Question: Why is the Wehrl entropy at least 1, and how large is it for squeezed light?

For a single mode of light in the state ρ, take the Husimi function Q(α) = ⟨α|ρ|α⟩/π and define the Wehrl entropy S_W = −∫ d²α Q ln(πQ). How does one prove that S_W is at least the von Neumann entropy S_vN, and why is it at least 1 (the Lieb bound) even for a pure state, where S_vN vanishes? I would like to see each step, including where the 1 comes from and which states reach it. What does a thermal state give? Does a squeezed vacuum reach the bound, given that its uncertainty product is that of a coherent state? And what are the numbers for 10 dB of squeezing?

Answer

The inequality S_W ≥ S_vN follows from the concavity of −t ln t. The 1 is the commutator [a, a†], which appears when the logarithmic Sobolev inequality is applied to the analytic function that represents a pure state. Coherent states reach the bound, and a squeezed vacuum with squeezing parameter r exceeds it by ln cosh r.

1. Premises and conventions

The system is one bosonic mode with [a, a†] = 1 and number states |m⟩, m = 0, 1, 2, … Its state ρ is a positive operator of unit trace, and its mean photon number n = Tr(ρ a†a) is taken to be finite. The quadratures are X = (a + a†)/2 and Y = (a − a†)/(2i), each with variance 1/4 in the vacuum.

Points of phase space are written α = x + iy, with d²α = dx dy and ∇ = (∂/∂x, ∂/∂y). Integrals over α cover the whole plane, and a star denotes the complex conjugate. The normalized coherent states are

|α⟩ = exp(−|α|²/2) Σ_m α^m |m⟩/√(m!).   (1)

Entropies are in nats: logarithms are natural and Boltzmann's constant is left out. Define η(t) = −t ln t, with η(0) = 0. On the interval 0 ≤ t ≤ 1 this function is non-negative, and it is concave because η″(t) = −1/t. The two entropies are

S_vN = Tr η(ρ),   S_W = ∫ η(πQ) d²α/π.   (2)

Jensen's inequality states that η(Σ λ_k t_k) ≥ Σ λ_k η(t_k) for numbers t_k between 0 and 1 and non-negative weights λ_k that add up to 1. Tonelli's theorem allows sums and integrals of non-negative terms to be taken in either order.

The remaining tool is Gross's logarithmic Sobolev inequality. Introduce the Gaussian probability measure

dμ = exp(−|α|²) d²α/π,

which has variance 1/2 along each axis. Let g be a non-negative function on the plane with ∫ g² dμ = 1, whose weak gradient is square integrable with respect to μ. Gross's theorem for this measure reads

∫ g² ln(g²) dμ ≤ ∫ |∇g|² dμ.   (3)

By Carlen's theorem on the case of equality, the two sides of (3) agree if and only if g = C exp(b₁x + b₂y), with real constants b₁, b₂ and a normalizing constant C > 0. These theorems are taken as known, and the statements about quantum states are derived from them below.

2. Pure states as entire functions

Let |ψ⟩ = Σ c_m |m⟩ be normalized, and put z = α*. From (1),

⟨α|ψ⟩ = exp(−|z|²/2) f(z),   f(z) = Σ_m c_m z^m/√(m!).   (4)

The Cauchy–Schwarz inequality bounds the sum of the moduli of the terms of f by exp(|z|²/2). The series therefore converges for every z, so f is an entire function, and |f|² ≤ exp(|z|²).

Since a|m⟩ = √m |m−1⟩ and a†|m⟩ = √(m+1) |m+1⟩, comparing coefficients in (4) shows that a acts on f as d/dz and a† acts as multiplication by z.

Now take any entire function F(z) = Σ d_m z^m and integrate |F|² against μ. In polar coordinates z = √u exp(iθ), the area element is (1/2) du dθ. The series converges uniformly on each circle, so the θ integral can be done term by term, and it removes every product of two different powers. What remains is

∫ |F|² dμ = Σ_m |d_m|² ∫₀^∞ u^m exp(−u) du = Σ_m m! |d_m|².

Applying this in turn to f, to its derivative f′ and to zf gives three integrals:

∫ |f|² dμ = Σ |c_m|² = 1,   (5)

∫ |f′|² dμ = Σ m |c_m|² = ⟨a†a⟩ = n,   (6)

∫ |z|² |f|² dμ = Σ (m+1) |c_m|² = ⟨aa†⟩ = n + 1.   (7)

3. Range and normalization of Q

Write the spectral decomposition ρ = Σ p_k |ψ_k⟩⟨ψ_k|, with p_k ≥ 0 and Σ p_k = 1. Eigenvectors with eigenvalue zero are included, so that the |ψ_k⟩ form a complete orthonormal basis. If n_k is the mean photon number of |ψ_k⟩, then n = Σ p_k n_k, summed over the k with p_k > 0. Each of these n_k is finite because n is.

Define w_k(α) = |⟨α|ψ_k⟩|². Completeness of the basis, and equations (4) and (5), give respectively

Σ_k w_k(α) = 1,   ∫ w_k(α) d²α/π = 1.   (8)

In terms of these functions the Husimi function is

πQ(α) = Σ_k p_k w_k(α).   (9)

By the first relation in (8), the right side is a weighted average of the numbers p_k, all of which lie between 0 and 1. Hence

0 ≤ Q ≤ 1/π.   (10)

Integrating (9) term by term, with the second relation in (8) and with (7), gives

∫ Q d²α = 1,   ∫ |α|² Q d²α = n + 1.   (11)

So Q is a probability density. By (10) the integrand η(πQ) in (2) is non-negative, so S_W is well defined and non-negative. Section 7 shows that it is finite.

4. The Wehrl entropy is at least the von Neumann entropy

Fix α and apply Jensen's inequality to (9), with the w_k(α) as the weights and the p_k as the arguments:

η(πQ(α)) ≥ Σ_k w_k(α) η(p_k).

Integrate this with d²α/π. All terms are non-negative, so the sum may be integrated term by term, and by (8) each w_k integrates to 1. The right side becomes Σ η(p_k), which is Tr η(ρ). Therefore

S_W ≥ S_vN.   (12)

For a pure state one eigenvalue is 1 and the rest are 0, so S_vN = 0 and (12) reduces to S_W ≥ 0. The next section raises this lower bound to 1.

5. The Lieb bound for pure states

For a pure state, (4) gives πQ = exp(−|z|²) |f|². It follows that Q d²α = |f|² dμ and that −ln(πQ) = |z|² − ln(|f|²). Insert both into the definition of S_W and use (7):

S_W = n + 1 − L,   where L = ∫ |f|² ln(|f|²) dμ.   (13)

The integral may be split in this way because L is finite. Its integrand is at least −1/e, the minimum of t ln t, and it is at most |z|² |f|² by the bound on |f|² in section 2. Both of these are integrable with respect to μ.

L is the left side of (3) for the choice g = |f|, and this g is normalized by (5). To find the right side we need the gradient of |f|. Since f is analytic in z = x − iy, its partial derivatives are ∂f/∂x = f′ and ∂f/∂y = −i f′. At a point where f ≠ 0, differentiating g² = f*·f gives

∂g/∂x = Re(f*·f′)/|f|,

∂g/∂y = Re(−i f*·f′)/|f| = Im(f*·f′)/|f|.

The squares of the real and imaginary parts add up to |f|² |f′|², so

|∇g|² = |f′|².   (14)

The zeros of an entire function that is not identically zero are isolated, so (14) holds outside a set of zero area. The function |f| is locally Lipschitz, because f is smooth and the modulus is a Lipschitz function. Its weak gradient therefore agrees almost everywhere with the gradient just computed. Combining (14) with (6),

∫ |∇g|² dμ = ∫ |f′|² dμ = n.

This is finite, so the conditions of Gross's theorem are met, and (3) becomes L ≤ n. Putting that into (13),

S_W = 1 + (n − L) ≥ 1.   (15)

The origin of the 1 can be read off from these steps. The Gaussian factor in Q contributes ⟨aa†⟩ to the entropy through (7). The analytic factor takes away L, which by (3), (14) and (6) is at most ⟨a†a⟩. What is left is at least ⟨aa† − a†a⟩ = 1.

6. Mixed states, and the states that reach the bound

Return to (9) and apply Jensen's inequality with the roles exchanged: the p_k are now the weights and the w_k(α), which lie between 0 and 1 by (8), are the arguments. This gives

η(πQ(α)) ≥ Σ_k p_k η(w_k(α)).

The integral of η(w_k) with d²α/π is the Wehrl entropy of the pure state |ψ_k⟩. Every eigenvector with p_k > 0 has a finite mean photon number, so (15) applies to it. Integrating term by term,

S_W(ρ) ≥ Σ_k p_k S_W(ψ_k) ≥ Σ_k p_k = 1.   (16)

This is the Lieb bound for every single-mode state of finite mean photon number.

A coherent state |β⟩ reaches it. By (1) and (4) its function is f(z) = exp(βz − |β|²/2), so that

πQ(α) = |⟨α|β⟩|² = exp(−|α − β|²).   (17)

With u = |α − β|² as the integration variable,

S_W = ∫₀^∞ u exp(−u) du = 1,

whatever the value of β.

For the converse, first let a pure state have S_W = 1. Then L = n by (15), so (3) is an equality, and Carlen's theorem gives |f| = C exp(b₁x + b₂y). Set β = b₁ + ib₂, for which Re(βz) = b₁x + b₂y. The entire function f(z) exp(−βz) then has the constant modulus C, and by Liouville's theorem it is constant. So f is a multiple of exp(βz), its coefficients c_m are proportional to β^m/√(m!), and the state is |β⟩ up to a phase.

Next let an arbitrary ρ have S_W = 1. Both inequalities in (16) must then be equalities, so every eigenvector with p_k > 0 has Wehrl entropy 1 and is a coherent state. Different eigenvectors are orthogonal, whereas by (17) the overlap of two coherent states is not zero. There can thus be just one such eigenvector. Hence S_W = 1 if and only if ρ is a coherent state.

7. The thermal state

Both remaining examples have a Husimi function of the normalized Gaussian form

πQ = √(AB) exp(−Ax² − By²),   A > 0, B > 0.

The variances σ_x² and σ_y² of this density satisfy Aσ_x² = Bσ_y² = 1/2. The entropy is the mean of −ln(πQ) = Ax² + By² − (1/2) ln(AB), and each of the two quadratic terms has mean 1/2. Thus

S_W = 1 − (1/2) ln(AB) = 1 + ln(2σ_xσ_y).   (18)

The thermal state with mean photon number n > 0 is

ρ_th = (1 − q) Σ_m q^m |m⟩⟨m|,   q = n/(1 + n).

Equation (1) gives |⟨α|m⟩|² = exp(−|α|²) |α|^(2m)/m!, so the sum over m is an exponential series:

πQ_th = (1 − q) exp(−|α|²) exp(q|α|²) = exp(−|α|²/(1 + n))/(1 + n).

This is the Gaussian form with A = B = 1/(1 + n), and (18) gives

S_W(thermal) = 1 + ln(1 + n).   (19)

The von Neumann entropy is the mean of −ln(1 − q) − m ln q over the photon number distribution:

S_vN(thermal) = −ln(1 − q) − n ln q = (1 + n) ln(1 + n) − n ln n.

Subtracting,

S_W − S_vN = 1 − n ln(1 + 1/n).

This difference is positive because ln(1 + 1/n) < 1/n, in agreement with (12). It tends to 1 as n → 0 and to 0 as n → ∞. The second limit shows that no positive constant can be added to the right side of (12). In particular, the two lower bounds cannot be merged into S_W ≥ 1 + S_vN.

The thermal state also supplies an upper bound. Let Q belong to any state with the same mean photon number n. From ln t ≤ t − 1 we have Q ln(Q_th/Q) ≤ Q_th − Q at each point, the left side being read as zero where Q vanishes. The right side integrates to zero, so S_W ≤ −∫ d²α Q ln(πQ_th). Now −ln(πQ_th) = ln(1 + n) + |α|²/(1 + n), and by (11) the mean of the last term is 1. Together with (12) and (16) this gives

max(1, S_vN) ≤ S_W ≤ 1 + ln(1 + n).   (20)

Both entropies are therefore finite under the premises of section 1.

8. The squeezed vacuum

For r ≥ 0 define the squeezed vacuum by

|r⟩ = U|0⟩,   U = exp(rK),   K = (a² − a†²)/2.

The commutators are [K, a] = a† and [K, a†] = a. The derivative of UaU† with respect to r is therefore Ua†U†, and the derivative of Ua†U† is UaU†. Solving these two equations with the initial values a and a† at r = 0, and then reversing the sign of r, gives

UaU† = a cosh r + a† sinh r,

U†aU = a cosh r − a† sinh r.   (21)

The second relation implies U†XU = exp(−r) X and U†YU = exp(r) Y. It also gives the mean photon number, as the squared norm of (a cosh r − a† sinh r)|0⟩. Hence

ΔX² = exp(−2r)/4,   ΔY² = exp(2r)/4,   n = sinh²r.   (22)

The uncertainty product is ΔX ΔY = 1/4 for every r, the same as in the vacuum.

To find Q, note that UaU† annihilates |r⟩, since a annihilates |0⟩. By the first relation in (21), and with a and a† acting as in section 2, the function f of this state obeys

f′(z) cosh r + z f(z) sinh r = 0.

The solution is f(z) = f(0) exp(−τz²/2), with τ = tanh r. Since Re(z²) = x² − y², equation (4) gives

πQ = |f(0)|² exp(−(1 + τ)x² − (1 − τ)y²).

This is the Gaussian form with A = 1 + τ and B = 1 − τ. Their product is AB = 1 − tanh²r = 1/cosh²r, so normalization fixes the peak value at πQ(0) = |f(0)|² = 1/cosh r. Equation (18) now gives

S_W(squeezed) = 1 + ln cosh r.   (23)

For r > 0 this exceeds 1, although the state is pure and has the uncertainty product of the vacuum. The widths of Q show why:

σ_x² = 1/(2(1 + τ)) = (1 + exp(−2r))/4 = ΔX² + 1/4,

σ_y² = 1/(2(1 − τ)) = (1 + exp(2r))/4 = ΔY² + 1/4.   (24)

Each variance of Q is the quadrature variance plus 1/4. Multiplying the two, and using ΔX² ΔY² = 1/16,

σ_x² σ_y² = 1/8 + (ΔX² + ΔY²)/4 = (cosh²r)/4.

Squeezing keeps the product of the quadrature variances fixed but raises their sum, and by (18) the Wehrl entropy rises with it. Since U is unitary and leaves S_vN at zero, this also shows that S_W is not invariant under general unitary transformations.

Finally, (22) gives cosh²r = 1 + n, so (23) can be written S_W = 1 + (1/2) ln(1 + n). A squeezed vacuum thus lies halfway between the Lieb bound and the thermal value (19) for the same mean photon number.

The Wehrl entropies of the thermal state and of the squeezed vacuum, plotted against n, both start at the Lieb bound and rise above it, the squeezed vacuum by half as much. The von Neumann entropy of the thermal state starts at zero and approaches that state's S_W from below, while for the pure squeezed vacuum it stays at zero. The vertical line marks n = 2.025, the mean photon number at 10 dB of squeezing.

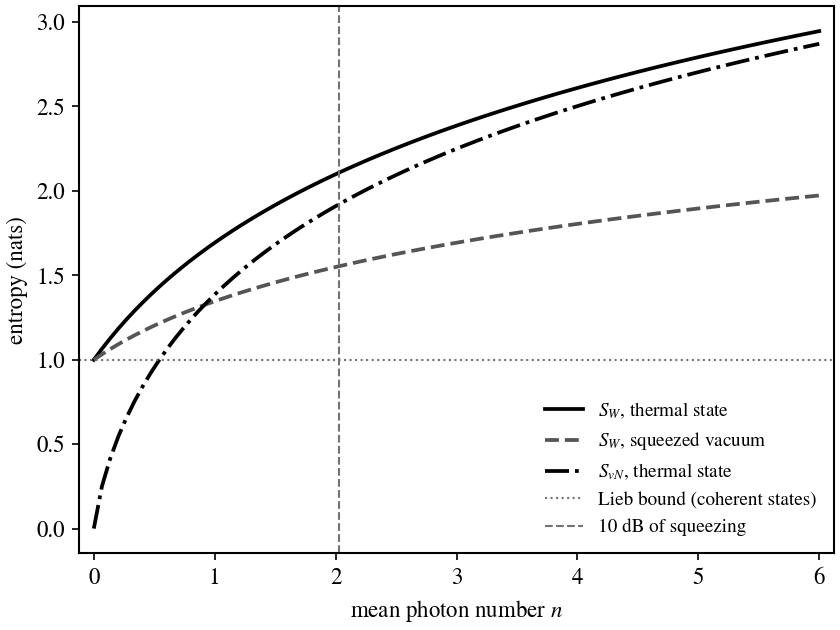

9. Numbers for 10 dB of squeezing

Take one optical mode in the pure state |r⟩. Define the squeezing level 𝒟 in decibels by the ratio of the vacuum variance to the squeezed variance:

𝒟 = 10 log₁₀((1/4)/ΔX²) = 20r/ln 10.

For 𝒟 = 10 this gives r = 1.151, so that cosh r = 1.739 and the mean photon number is n = 2.025.

By (22) the quadrature variances are ΔX² = 0.0250 and ΔY² = 2.50. By (24) the variances of the Husimi function are σ_x² = 0.275 and σ_y² = 2.75, compared with 1/2 each for the vacuum. The narrow variance of Q is thus 0.550 times its vacuum value, while the wide one is 5.50 times its vacuum value. The peak is Q(0) = 0.183, below the ceiling 1/π = 0.318 of (10).

In Gross's inequality (3) the right side is n = 2.025. By (13) and (23) the left side is L = n − ln cosh r = 1.472. Their difference, 0.553, is the excess over the Lieb bound according to (15), and so

S_W = 1 + ln cosh r = 1.553 nats,

or 2.241 bits. The thermal state with the same mean photon number has S_W = 2.107 nats. For the 10 dB squeezed vacuum the bounds (20) therefore read

S_vN = 0 < 1 < S_W = 1.553 < 2.107.